\section{Threading density set by misfit segment length}

\subsection{Conventions and premises}

A crystalline film of thickness $h$ lies on a thick, unstrained substrate. The axes $x$ and $y$ lie in the interface, and $z$ points from the interface to the free surface. Misfit dislocations run along $y$ (class 1) and along $x$ (class 2). A misfit segment is a piece of dislocation line at the interface, and a threading arm is a piece that runs from the interface to the free surface. The threading density $\rho$ is the number of threading arms that meet the free surface per unit area of that surface.

The film has the larger stress-free lattice parameter, $a_{\mathrm f}>a_{\mathrm s}$, and the misfit is $f=(a_{\mathrm f}-a_{\mathrm s})/a_{\mathrm f}>0$. Tensile strain is positive. All strains are small, and quantities are kept to leading order in them. The derivation uses five premises.

\begin{enumerate}
\item The film is laterally unbounded and statistically homogeneous. Class $i$ has $n_i$ segments per unit area, with the finite arithmetic mean length $L_i$.
\item Each segment ends in two threading arms. The arms belong to that segment alone, and there are no other threading dislocations in the film.
\item The arms have moved by glide. The two arms of a segment are straight and parallel, and they lie in the glide plane that contains the segment.
\item All Burgers vectors have an in-plane edge component of the same magnitude $b_{\mathrm{eff}}$ and of the sign that relieves the misfit. This component lies in the interface, perpendicular to the segment.
\item The plastic strain relieved along $x$ equals that relieved along $y$. Its magnitude in each direction is $\delta$.
\end{enumerate}

The last premise fixes the meaning of $\delta$: it is the strain relieved in each direction, and not the sum over both. The film keeps the mean in-plane dimensions of the substrate. Measured from the stress-free film, its total in-plane strain is therefore $-f$, which is the sum of the elastic strain $\varepsilon_{\mathrm e}$ and the plastic strain $-\delta$. Hence
\begin{equation}
\varepsilon_{\mathrm e}=-(f-\delta).
\label{eq:elastic}
\end{equation}

\subsection{Plastic strain from the swept area}

Let the material on one side of a planar cut be displaced by $\mathbf b$ relative to the other side, and let the unit normal $\mathbf n$ of the cut point to the displaced side. The displacement gradient then contains the singular part $b_i n_j$ times a surface delta function on the cut. Integrated over a volume $V$ that contains a cut of area $A$, and divided by $V$, this part gives the mean plastic distortion
\begin{equation}
\beta^{\mathrm p}_{ij}=\frac{A}{V}\,b_i n_j .
\label{eq:slip}
\end{equation}

Consider a class 1 segment of length $\ell$. Its glide plane contains the $y$ axis and is inclined to the interface by the angle $\varphi$, with $0<\varphi<\pi$ and $\varphi\neq\pi/2$. The plane contains the direction $(\cos\varphi,0,\sin\varphi)$, so that its normal can be chosen as
\begin{equation}
\mathbf n=(\sin\varphi,\,0,\,-\cos\varphi).
\label{eq:normal}
\end{equation}
The slipped region between the two arms is a parallelogram. One side is the segment, of length $\ell$, and the width perpendicular to that side is $h/\sin\varphi$, because the region reaches from the interface to the free surface. Its area is
\begin{equation}
A=\frac{\ell h}{\sin\varphi}.
\label{eq:area}
\end{equation}

The area is linear in $\ell$. In a homogeneous film the slipped area per unit area of interface is therefore $n_1L_1h/\sin\varphi$, whatever the distribution of lengths about the mean. Division by the film volume per unit area, $h$, removes the thickness. With the line length per unit area
\begin{equation}
\Lambda_i=n_iL_i ,
\label{eq:lambda}
\end{equation}
a population of class 1 segments with one Burgers vector and one glide plane gives
\begin{equation}
\beta^{\mathrm p}_{ij}=\Lambda_1\,\frac{b_i n_j}{\sin\varphi}.
\label{eq:population}
\end{equation}

Glide requires $\mathbf b\cdot\mathbf n=0$, which means $b_z=b_x\tan\varphi$. The diagonal elements of Eq.~\eqref{eq:population} are then
\begin{equation}
\beta^{\mathrm p}_{xx}=\Lambda_1b_x,\qquad
\beta^{\mathrm p}_{yy}=0,\qquad
\beta^{\mathrm p}_{zz}=-\Lambda_1b_z\cot\varphi=-\Lambda_1b_x .
\label{eq:diagonal}
\end{equation}
The inclination has dropped out of the in-plane strain. The screw component $b_y$ and the component $b_z$ normal to the interface do not enter $\beta^{\mathrm p}_{xx}$. This is why $b_{\mathrm{eff}}=|b_x|$, and not $|\mathbf b|$, measures the relief.

The remaining elements are $\beta^{\mathrm p}_{yx}=\Lambda_1b_y$, $\beta^{\mathrm p}_{yz}=-\Lambda_1b_y\cot\varphi$, $\beta^{\mathrm p}_{xz}=-\Lambda_1b_x\cot\varphi$ and $\beta^{\mathrm p}_{zx}=\Lambda_1b_x\tan\varphi$. Let the line length be shared equally among the four combinations of $\pm b_y$ with the inclinations $\varphi$ and $\pi-\varphi$, at fixed $b_x$. The first two elements cancel between the signs of $b_y$. The last two cancel between the inclinations, since tangent and cotangent change sign there. The mean distortion of the class is then diagonal. An unequal share can add off-diagonal elements, but it leaves $\beta^{\mathrm p}_{xx}$ as it stands.

The film is to be shortened plastically, so that $b_x=-b_{\mathrm{eff}}$ with the normal of Eq.~\eqref{eq:normal}. Class 2 follows by exchange of $x$ and $y$. The relieved strains are
\begin{equation}
\delta_x=b_{\mathrm{eff}}\Lambda_1,\qquad
\delta_y=b_{\mathrm{eff}}\Lambda_2 .
\label{eq:relief}
\end{equation}
For a film in tension, $b_x$ and the plastic strain both change sign, and Eq.~\eqref{eq:relief} holds for the magnitudes.

\subsection{Counting the arms}

Premise 5 sets $\delta_x=\delta_y=\delta$. Equations~\eqref{eq:lambda} and~\eqref{eq:relief} then give
\begin{equation}
n_1L_1=n_2L_2=\frac{\delta}{b_{\mathrm{eff}}}.
\label{eq:lengths}
\end{equation}
The mean length over all segments, with each segment counted once, is
\begin{equation}
L=\frac{n_1L_1+n_2L_2}{n_1+n_2}.
\label{eq:mean}
\end{equation}
The numerator is $2\delta/b_{\mathrm{eff}}$ by Eq.~\eqref{eq:lengths}. The number of segments per unit area is therefore
\begin{equation}
n_1+n_2=\frac{2\delta}{b_{\mathrm{eff}}L}.
\label{eq:number}
\end{equation}
Each segment contributes two arms, and each arm meets the free surface once. Hence $\rho=2(n_1+n_2)$, or
\begin{equation}
\boxed{\;\rho=\frac{4\delta}{b_{\mathrm{eff}}L}\;}
\label{eq:main}
\end{equation}

One factor of two counts the directions and the other counts the arms. The mean lengths $L_1$ and $L_2$ need not agree. If they differ, Eqs.~\eqref{eq:lengths} and~\eqref{eq:mean} give
\begin{equation}
\frac1L=\frac12\left(\frac1{L_1}+\frac1{L_2}\right),
\label{eq:harmonic}
\end{equation}
so that the pooled mean is the harmonic mean of the class means. At fixed $\delta$ and $b_{\mathrm{eff}}$ the product $\rho L$ is fixed: the same relief costs half as many threading arms if the segments are twice as long. The thickness enters Eq.~\eqref{eq:main} through $\delta$ and $L$ alone.

The count of arms can be relaxed. If a segment has on average $m$ arms that reach the free surface, the last step gives $\rho=2m\delta/(b_{\mathrm{eff}}L)$. A segment drawn out by a threading dislocation that continues into the substrate has one arm in the film. For a film with such segments alone, $m=1$ and the density is half that of Eq.~\eqref{eq:main}.

\subsection{Edge component in a zinc-blende film}

Let the film be zinc blende with an (001) interface, and let it slip on $\{111\}$ planes with Burgers vectors of type $\frac a2\langle110\rangle$, where $a$ is the cubic lattice parameter. Choose $x$ along $[110]$, $y$ along $[\bar110]$ and $z$ along $[001]$. The vector $\mathbf b=-\frac a2[101]$ has the components
\begin{equation}
b_x=-\frac{a}{2\sqrt2},\qquad
b_y=\frac{a}{2\sqrt2},\qquad
b_z=-\frac a2 .
\label{eq:components}
\end{equation}
The plane that contains $[\bar110]$ and $[101]$ is $(11\bar1)$. Its inclination obeys $\tan\varphi=b_z/b_x=\sqrt2$. The other Burgers vectors of the class that have the same $b_x$ and a nonzero $b_z$ follow by reversal of $b_y$, of $b_z$, or of both. Together with $\mathbf b$ they are the four combinations used above to cancel the off-diagonal elements. In each case
\begin{equation}
b_{\mathrm{eff}}=\frac{a}{2\sqrt2}=\frac{|\mathbf b|}{2},
\label{eq:beff}
\end{equation}
because $|\mathbf b|=a/\sqrt2$. Use of $|\mathbf b|$ in place of $b_{\mathrm{eff}}$ in Eq.~\eqref{eq:main} would halve the density.

\subsection{Segment length when blocking ends the glide}

Equation~\eqref{eq:main} takes $L$ as given. A model of blocking supplies it. Let the relieved strain in both directions grow together from zero to its final value $\delta$, and denote an intermediate value by $t$. The model adds four premises.

\begin{enumerate}
\item A new segment starts with zero length at the interface. Its two arms glide apart, and both runs end while the relieved strain is still $t$.
\item The segments of the other class are met at independent random positions along the track.
\item At each encounter the arm is blocked with probability $q$, where $0<q\le1$, independently of earlier encounters.
\item A blocked arm stays where it is, and nothing except blocking ends a run.
\end{enumerate}

An arm that glides a distance $s$ along $y$ meets those class 2 segments whose $y$ position lies on the track and whose extent along $x$ covers it. Their expected number is $n_2L_2s=\Lambda_2s$. By Eq.~\eqref{eq:relief} the expected number of encounters per unit length is $\Lambda=t/b_{\mathrm{eff}}$ for both classes. With independent positions, the number $k$ of encounters in the distance $s$ has a Poisson distribution. The arm is still moving after $k$ encounters with probability $(1-q)^k$. The probability that it glides farther than $s$ is
\begin{equation}
P(s)=\sum_{k=0}^{\infty}\frac{(\Lambda s)^k}{k!}\,e^{-\Lambda s}(1-q)^k
=e^{-q\Lambda s}.
\label{eq:survival}
\end{equation}
The run length thus has the probability density $-dP/ds=q\Lambda e^{-q\Lambda s}$, and its mean is
\begin{equation}
\int_0^\infty s\,q\Lambda e^{-q\Lambda s}\,ds=\frac1{q\Lambda}
=\frac{b_{\mathrm{eff}}}{qt}.
\label{eq:run}
\end{equation}
A segment is the sum of the runs of its two arms. Segments formed at the relieved strain $t$ have the mean length
\begin{equation}
\ell(t)=\frac{2b_{\mathrm{eff}}}{qt}.
\label{eq:segment}
\end{equation}

Segments formed early are longer on average, since their arms meet fewer obstacles per unit length. The count that led to Eq.~\eqref{eq:main} applies equally to the segments added while the relieved strain rises from $t$ to $t+dt$. They add
\begin{equation}
d\rho=\frac{4\,dt}{b_{\mathrm{eff}}\,\ell(t)}
=\frac{2qt}{b_{\mathrm{eff}}^2}\,dt
\label{eq:increment}
\end{equation}
to the threading density. With $\rho=0$ at $t=0$, integration gives
\begin{equation}
\rho=\frac{q\,\delta^2}{b_{\mathrm{eff}}^2}.
\label{eq:blocked}
\end{equation}
Equation~\eqref{eq:main} then yields the mean length of all segments present at the end,
\begin{equation}
L=\frac{4\delta}{b_{\mathrm{eff}}\rho}=\frac{4b_{\mathrm{eff}}}{q\delta}=2\,\ell(\delta).
\label{eq:blockedlength}
\end{equation}

This length can be confirmed by a direct average. By Eq.~\eqref{eq:increment} the number of segments formed per unit of relieved strain is proportional to $t$. The fraction formed between $t$ and $t+dt$ is therefore $2t\,dt/\delta^2$, and
\begin{equation}
\int_0^\delta \ell(t)\,\frac{2t}{\delta^2}\,dt
=\int_0^\delta\frac{4b_{\mathrm{eff}}}{q\delta^2}\,dt
=\frac{4b_{\mathrm{eff}}}{q\delta}.
\label{eq:average}
\end{equation}
The last segments to form have half the mean length. If $\ell(\delta)$ were inserted for $L$ in Eq.~\eqref{eq:main}, the density would come out twice too large.

A count of encounters leads to the same density without any segment length. When the line length per unit area of each class rises from $\Lambda$ to $\Lambda+d\Lambda$, the new lines of one class meet the old lines of the other $\Lambda\,d\Lambda$ times per unit area. Both classes together give $2\Lambda\,d\Lambda=d(\Lambda^2)$. The total number of encounters per unit area is thus $(\delta/b_{\mathrm{eff}})^2$. A fraction $q$ of them leaves a blocked arm, and each arm is blocked once. The product is Eq.~\eqref{eq:blocked}. In terms of the mean line spacing $p=1/\Lambda=b_{\mathrm{eff}}/\delta$ at the end of relaxation,
\begin{equation}
\rho=\frac{q}{p^2},\qquad L=\frac{4p}{q}.
\label{eq:spacing}
\end{equation}
A square of side $p$ holds $q$ threading arms on average.

\subsection{Which mean length enters}

The length in Eq.~\eqref{eq:main} is the mean over segments, each counted once. A different mean results if points are chosen at random on the misfit lines and the length of the segment at each point is recorded. A segment is then chosen in proportion to its length, and the expected record is
\begin{equation}
L_{\mathrm w}=\frac{\langle\ell^2\rangle}{\langle\ell\rangle}
=L+\frac{\langle\ell^2\rangle-\langle\ell\rangle^2}{\langle\ell\rangle}\ge L,
\label{eq:weighted}
\end{equation}
where the brackets denote averages over segments and $\langle\ell\rangle=L$. Equality requires that all segments have the same length. Otherwise, use of $L_{\mathrm w}$ in Eq.~\eqref{eq:main} gives too small a density.

For segments formed at one value $t$ the difference follows from Eq.~\eqref{eq:survival}. With $g=qt/b_{\mathrm{eff}}$, the sum of two independent runs has the probability density
\begin{equation}
w(\ell)=\int_0^\ell g e^{-gu}\,g e^{-g(\ell-u)}\,du=g^2\ell\,e^{-g\ell}.
\label{eq:density}
\end{equation}
Its first two moments are $2/g$ and $6/g^2$, so that $L_{\mathrm w}=3/g$. This is $3/2$ of the mean over segments, and the density inferred from it would be $2/3$ of the true one.

For the whole relaxation the difference is larger. Segments formed between $t=\delta_0$ and $t=\delta$ contribute
\begin{equation}
\int_{\delta_0}^{\delta}\frac{6b_{\mathrm{eff}}^2}{q^2t^2}\,\frac{2t}{\delta^2}\,dt
=\frac{12\,b_{\mathrm{eff}}^2}{q^2\delta^2}\ln\frac{\delta}{\delta_0}
\label{eq:second}
\end{equation}
to $\langle\ell^2\rangle$. This grows without bound as $\delta_0\to0$. In the unbounded film $L_{\mathrm w}$ therefore has no finite value, although $L$ is finite by Eq.~\eqref{eq:average}. The long segments responsible for this are few, and the threading density counts segments, not length.

\subsection{Numerical illustration: a model InGaAs film on GaAs}

Take a model (001) zinc-blende film of the InGaAs-on-GaAs kind, in compression, with all segments ended by blocking. Four parameters are assumed: the film lattice parameter $a=0.57$~nm, the misfit $f=0.01$, the relaxed fraction $\delta/f=0.8$ in each in-plane direction, and the blocking probability $q=0.001$ per encounter. The results belong to this model.

The relieved strain is $\delta=0.00800$, and Eq.~\eqref{eq:elastic} leaves an elastic in-plane strain of $-0.00200$. Equation~\eqref{eq:beff} gives $b_{\mathrm{eff}}=0.202$~nm. The mean spacing of the misfit lines in each class is then
\begin{equation}
p=\frac{b_{\mathrm{eff}}}{\delta}=25.2\ \mathrm{nm}.
\label{eq:pnumber}
\end{equation}
From Eq.~\eqref{eq:blockedlength} the mean segment length is
\begin{equation}
L=\frac{4b_{\mathrm{eff}}}{q\delta}=101\ \mu\mathrm m,
\label{eq:Lnumber}
\end{equation}
while the segments formed last have a mean length of $50.4$~$\mu$m. Equation~\eqref{eq:number} gives $0.788$ segments per $\mu\mathrm m^2$. With two arms on each, the threading density is
\begin{equation}
\rho=\frac{4\delta}{b_{\mathrm{eff}}L}=1.58\ \mu\mathrm m^{-2}.
\label{eq:rhonumber}
\end{equation}
The count of encounters, $q/p^2$, gives the same value. At the same relieved strain, a blocking probability half as large would double $L$ and halve $\rho$.

How does the threading density build up as the film relaxes? The plot shows $\rho$ from Eq.~\eqref{eq:blocked} against the relaxed fraction $\delta/f$ for three blocking probabilities, with $a=0.57$~nm and $f=0.01$ held fixed. Each curve rises as the square of the relaxed fraction, so that the second half of a full relaxation adds three times as many arms as the first, and at any given fraction the density is proportional to $q$.

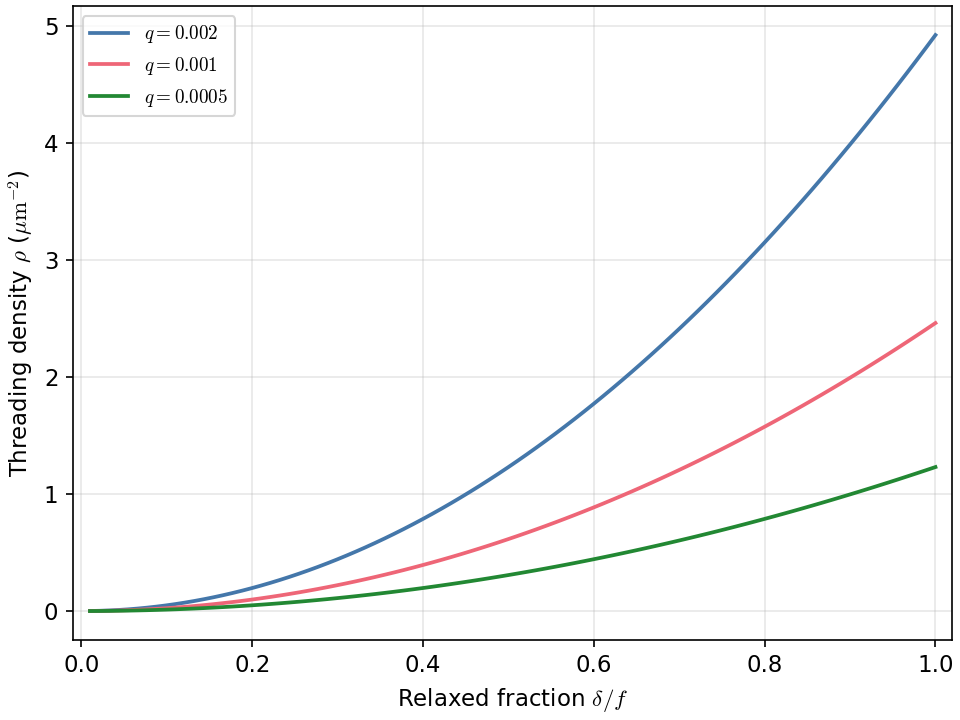

